Dear colleague,

The least Coulomb repulsion that $N\ge 2$ electrons can have at a prescribed density defines the functional of strictly correlated electrons (SCE). Seven problems will take you from this definition to bounds on its value for lithium.

I use nonrelativistic electrons and Hartree atomic units, with lengths in bohr and energies in hartree. The density $n(\mathbf r)$ is positive and integrates to $N$, and both $\sqrt n$ and its gradient are square integrable. The repulsion of a configuration is

$$C(\mathbf r_1,\dots,\mathbf r_N)=\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}.$$

I call a probability distribution $P$ of the $N$ positions *admissible* if it is symmetric under exchange and gives each electron the distribution $n/N$. It may be concentrated on a set of lower dimension. The definition is then

$$V_{\rm SCE}[n]=\min_{P\ \text{admissible}}\langle C\rangle_P .\tag{1}$$

## Problem 1. The strong-interaction limit

*Let $F_\lambda[n]$ be the minimum of $\langle\Psi|\hat T+\lambda C|\Psi\rangle$ over normalised antisymmetric wave functions of density $n$, where $\hat T$ is the kinetic energy and $\lambda>0$. Relate $F_\lambda$ to $V_{\rm SCE}$.*

**Solution.** Summed over spins, $|\Psi|^2$ is admissible, so every such wave function obeys

$$\langle\Psi|C|\Psi\rangle\ge V_{\rm SCE}[n].$$

The kinetic energy is positive. Hence $\langle\hat T\rangle/\lambda+\langle C\rangle$ falls with increasing $\lambda$ for each $\Psi$, and its minimum $F_\lambda/\lambda$ falls too, while staying above $V_{\rm SCE}$. Under our conditions on $\sqrt n$, the semiclassical limit theorem for this constrained search states that the gap closes:

$$\lim_{\lambda\to\infty}\frac{F_\lambda[n]}{\lambda}=V_{\rm SCE}[n].$$

## Problem 2. Co-motion functions

*Suppose that the position $\mathbf s$ of one electron fixes all the others, $\mathbf r_i=\mathbf f_i(\mathbf s)$, with $\mathbf f_1(\mathbf s)=\mathbf s$, and that $\mathbf s$ has the weight $n(\mathbf s)/N$. Take these co-motion functions to be one-to-one and piecewise smooth. When does each electron have the distribution $n/N$?*

**Solution.** In place of $|\Psi|^2$ we now have

$$P_f=\int d^3s\,\frac{n(\mathbf s)}{N}\prod_{i=1}^N\delta\big(\mathbf r_i-\mathbf f_i(\mathbf s)\big).$$

Electron $i$ lies in the image $\mathbf f_i(\Omega)$ of a region $\Omega$ when, and just when, $\mathbf s$ lies in $\Omega$. The requirement is therefore

$$\int_{\mathbf f_i(\Omega)}n\,d^3r=\int_\Omega n\,d^3r$$

for every $\Omega$. Change variables on the left. Since $\Omega$ is arbitrary, the integrands agree almost everywhere:

$$n\big(\mathbf f_i(\mathbf r)\big)\,\big|\det\nabla\mathbf f_i(\mathbf r)\big|=n(\mathbf r).\tag{2}$$

I say that such a map preserves $n$. Averaging $P_f$ over all permutations of the electrons makes it admissible and leaves $\langle C\rangle$ unchanged, because $C$ is symmetric.

## Problem 3. Cyclic maps and the functional

*Let one map $\mathbf f$ preserve $n$ and satisfy $\mathbf f^N=\mathrm{id}$, where powers mean repeated application. Put $\mathbf f_i=\mathbf f^{\,i-1}$ and reduce the repulsion to the terms seen by one electron.*

**Solution.** By the chain rule every power of $\mathbf f$ obeys (2). The repulsion is

$$E[\mathbf f]=\frac{1}{2N}\sum_{i=1}^N\sum_{j\ne i}\int\frac{n(\mathbf s)\,d^3s}{|\mathbf f_i(\mathbf s)-\mathbf f_j(\mathbf s)|},$$

where the factor $1/2$ corrects for counting each pair twice. In the terms with a given $i$, substitute $\mathbf r=\mathbf f_i(\mathbf s)$. Equation (2) gives $n(\mathbf s)\,d^3s=n(\mathbf r)\,d^3r$, and the cyclic property gives $\mathbf f_j(\mathbf s)=\mathbf f^{\,j-i}(\mathbf r)$, with the exponent taken modulo $N$. As $j$ runs over the other electrons, this exponent runs through $1,\dots,N-1$, whatever $i$ is. The $N$ values of $i$ thus contribute equally and cancel the factor $1/N$:

$$E[\mathbf f]=\frac12\int d^3r\,n(\mathbf r)\sum_{i=2}^N\frac{1}{|\mathbf r-\mathbf f_i(\mathbf r)|}.\tag{3}$$

By (1), $E[\mathbf f]\ge V_{\rm SCE}$. The theorem of Colombo and Di Marino supplies the converse: if no single point carries a finite probability, as holds for our $n$, measurable cyclic maps that preserve $n$ come arbitrarily close to the minimum (1). For maps that are not smooth, preservation is meant in the integral form of Problem 2. Hence

$$\boxed{V_{\rm SCE}[n]=\inf_{\mathbf f}\ \frac12\int d^3r\,n(\mathbf r)\sum_{i=2}^N\frac{1}{|\mathbf r-\mathbf f^{\,i-1}(\mathbf r)|}}\tag{4}$$

over all $\mathbf f$ that preserve $n$ and have $\mathbf f^N=\mathrm{id}$. I write an infimum because the theorem does not assert that a minimising map exists.

## Problem 4. A lower bound for spherical densities

*Find a lower bound on $V_{\rm SCE}$ for a spherical density, and show that a co-motion function attains it when $N=2$.*

**Solution.** Define the radial density and the enclosed electron number,

$$p(r)=4\pi r^2n(r),\qquad N_e(r)=\int_0^r p(r')\,dr',$$

and let $R(\nu)$ be the inverse of $N_e$. For each electron, $\nu=N_e(r)$ is uniformly distributed between $0$ and $N$.

All $N(N-1)/2$ pairs of an admissible distribution are equivalent, and $|\mathbf r_1-\mathbf r_2|\le r_1+r_2$. Therefore

$$\langle C\rangle\ge\frac{N(N-1)}{2}\left\langle\frac{1}{r_1+r_2}\right\rangle .$$

For radii $a<a'$ and $b<b'$,

$$\frac1{a+b}+\frac1{a'+b'}-\frac1{a+b'}-\frac1{a'+b}=\int_a^{a'}\!du\int_b^{b'}\!\frac{2\,dv}{(u+v)^3}>0 .$$

Pairing the small radius with the large one thus costs less. By the rearrangement theorem for costs with a positive mixed derivative, the average is least for the opposite ordering, which pairs $\nu$ with $N-\nu$. So

$$V_{\rm SCE}\ge V_-=\frac{N-1}{2}\int_0^N\frac{d\nu}{R(\nu)+R(N-\nu)}.\tag{5}$$

For $N=2$ take $\mathbf f(\mathbf r)=-g(r)\,\mathbf r/r$ with $g=R(2-N_e(r))$. This map is its own inverse, and $|\det\nabla\mathbf f|=g^2|g'|/r^2$. Differentiating $N_e(g)=2-N_e(r)$ gives $p(g)|g'|=p(r)$, which is (2). The two electrons are a distance $r+g$ apart, so (3) equals $V_-$ and the map is a minimiser.

## Problem 5. A radial cycle for three electrons

*For $N=3$, construct a radial map $g$ that preserves $p$, satisfies $g^3=\mathrm{id}$, and keeps one electron in each of the three shells bounded by $a_1=R(1)$ and $a_2=R(2)$.*

**Solution.** Write $g(r)=R\big(\sigma(N_e(r))\big)$. The radial condition $p(g)|g'|=p(r)$ becomes $|\sigma'|=1$. I choose the second electron to move inward, and the third outward, as the first moves outward:

$$\sigma(\nu)=\begin{cases}2-\nu,&0<\nu<1,\\ 4-\nu,&1<\nu<2,\\ \nu-2,&2<\nu<3.\end{cases}$$

Each branch has slope $\pm1$ and carries its unit interval onto the next one in the cycle. For $0<q<1$ the orbit is $q\to2-q\to2+q\to q$, so $g^3=\mathrm{id}$ almost everywhere. The three radii are

$$r_1=R(q),\qquad r_2=R(2-q),\qquad r_3=R(2+q).\tag{6}$$

## Problem 6. The angles and an upper bound

*At the radii (6), find the conditions on the directions that minimise $C$, and obtain an upper bound on $V_{\rm SCE}$.*

**Solution.** Put $d_{ij}=|\mathbf r_i-\mathbf r_j|$. At a minimum the torque on electron 1 about the centre vanishes:

$$\mathbf r_1\times\left(\frac{\mathbf r_2}{d_{12}^3}+\frac{\mathbf r_3}{d_{13}^3}\right)=0 .$$

The three position vectors are then linearly dependent, so the electrons lie in a plane through the centre. Measure the angles in that plane in one sense, so that

$$\theta_{12}+\theta_{23}+\theta_{31}=2\pi,\qquad d_{ij}^2=r_i^2+r_j^2-2r_ir_j\cos\theta_{ij}.$$

The derivative of $1/d_{ij}$ with respect to $\theta_{ij}$ is $-r_ir_j\sin\theta_{ij}/d_{ij}^3$. A Lagrange multiplier for the sum of the angles therefore gives

$$\frac{r_1r_2\sin\theta_{12}}{d_{12}^3}=\frac{r_2r_3\sin\theta_{23}}{d_{23}^3}=\frac{r_3r_1\sin\theta_{31}}{d_{31}^3}.\tag{7}$$

Call the least repulsion at these radii $C_*(q)$.

Now draw $q$ uniformly between $0$ and $1$, turn the triangle about the centre by a uniformly random rotation, and permute the electrons at random. Each electron is then distributed isotropically, with $\nu$ uniform between $0$ and $3$, so this distribution is admissible. By (1),

$$V_{\rm SCE}\le V_+=\int_0^1C_*(q)\,dq=\int_0^{a_1}p(r_1)\,C_*\big(N_e(r_1)\big)\,dr_1 .\tag{8}$$

Giving half of each pair energy to either partner brings this to the form (3),

$$V_+=\frac12\int_0^\infty p(r)\left[\frac1{D_2(r)}+\frac1{D_3(r)}\right]dr,$$

where $D_i(r)$ is the distance from the electron at radius $r$ to its partner at radius $g^{\,i-1}(r)$. The relation (8) is an inequality because the cycle $\sigma$ was chosen and not varied.

## Problem 7. The lithium atom

*Model the Li atom by two electrons in a $1s$ Slater orbital and one in a nodeless $2s$ Slater orbital, with assumed exponents $\zeta_1$ = 2.7 and $\zeta_2$ = 0.65 in inverse bohr. Take as its radial density*

$$p(r)=8\zeta_1^3r^2e^{-2\zeta_1r}+\tfrac43\zeta_2^5r^4e^{-2\zeta_2r}.$$

*Find the configurations and bracket both $V_{\rm SCE}$ and $W_\infty=V_{\rm SCE}-U$, where $U$ is the Hartree energy.*

**Solution.** With $x=2\zeta_1r$ and $y=2\zeta_2r$, integration gives

$$N_e(r)=3-2e^{-x}\left(1+x+\frac{x^2}{2}\right)-e^{-y}\left(1+y+\frac{y^2}{2}+\frac{y^3}{6}+\frac{y^4}{24}\right).$$

The shell boundaries are $a_1$ = 0.495 bohr and $a_2$ = 1.40 bohr. Solving (6) and minimising numerically over the angles gives you these configurations, each of which satisfies (7). Radii are in bohr, angles in degrees and $C_*$ in hartree.

As $q$ runs from $0$ to $1$, each of the radii (6) sweeps out its own shell, as you see in the plot for $\zeta_1$ = 2.7 and $\zeta_2$ = 0.65 inverse bohr. The radii $r_2$ and $r_3$ start together at $a_2$; then $r_2$ falls to meet the rising $r_1$ at $a_1$, while the third electron recedes into the tail of the density. The rows of the table sample these curves at three values of $q$.

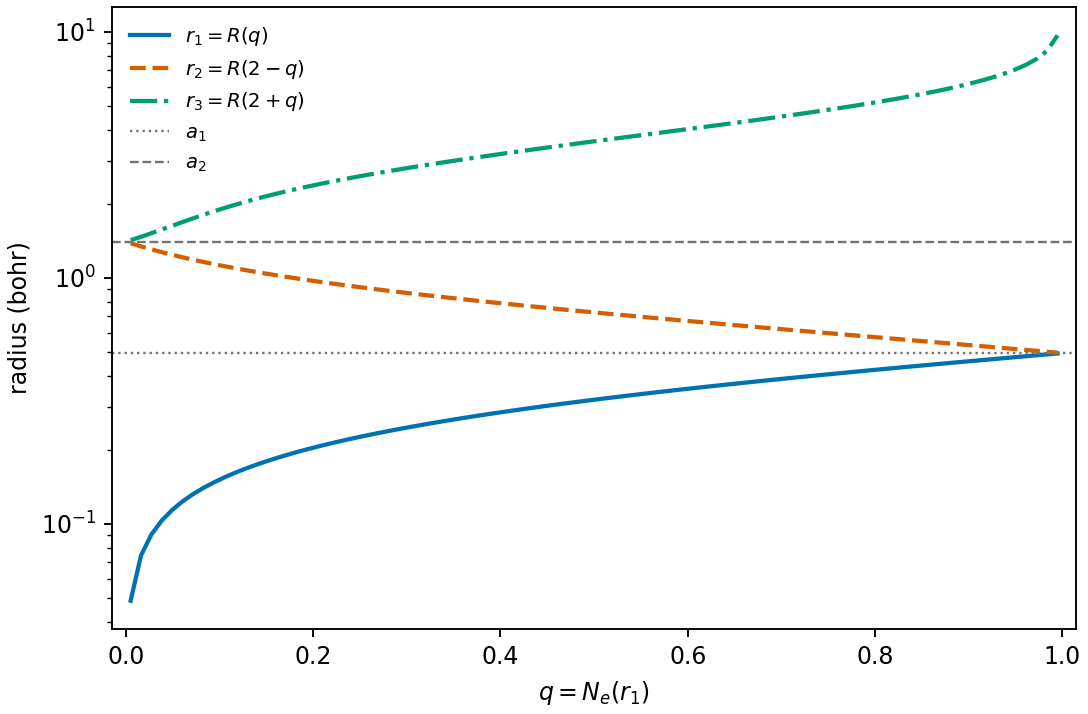

| $q$ | $r_1$ | $r_2$ | $r_3$ | $\theta_{12}$ | $\theta_{23}$ | $\theta_{31}$ | $C_*$ |
|---|---|---|---|---|---|---|---|
| 1/10 | 0.151 | 1.13 | 1.90 | 152 | 152 | 56.0 | 1.68 |
| 1/2 | 0.320 | 0.724 | 3.59 | 175 | 146 | 39.0 | 1.49 |
| 9/10 | 0.458 | 0.534 | 6.15 | 177 | 108 | 75.1 | 1.33 |

I evaluate (8) by eight-point Gauss–Legendre quadrature in $r_1$, minimising over the angles at each node. Because the cycle preserves the density, it must satisfy

$$\int_0^1\left(\frac1{r_1}+\frac1{r_2}+\frac1{r_3}\right)dq=\int_0^\infty\frac{p(r)}{r}\,dr=2\zeta_1+\frac{\zeta_2}{2}.$$

The quadrature gives 5.725 inverse bohr for the left side, and the right side is 5.725 inverse bohr.

For the repulsion, the same nodes give $V_+$, and quadrature of (5) with $N=3$ gives $V_-$. The model atom therefore has

**1.19 hartree ≤ $V_{\rm SCE}$ ≤ 1.50 hartree.**

By the shell theorem its Hartree energy is

$$U=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'=\int_0^\infty\frac{p(r)N_e(r)}{r}\,dr,$$

which equals 4.14 hartree. Hence $W_\infty$ lies between −2.95 and −2.64 hartree.

By Problem 1, no three-electron wave function with this model density can give you a repulsion below 32.4 eV. By (4) and (8), cyclic co-motion functions of the same density reach 40.8 eV or less, to within any tolerance you set.

With best regards.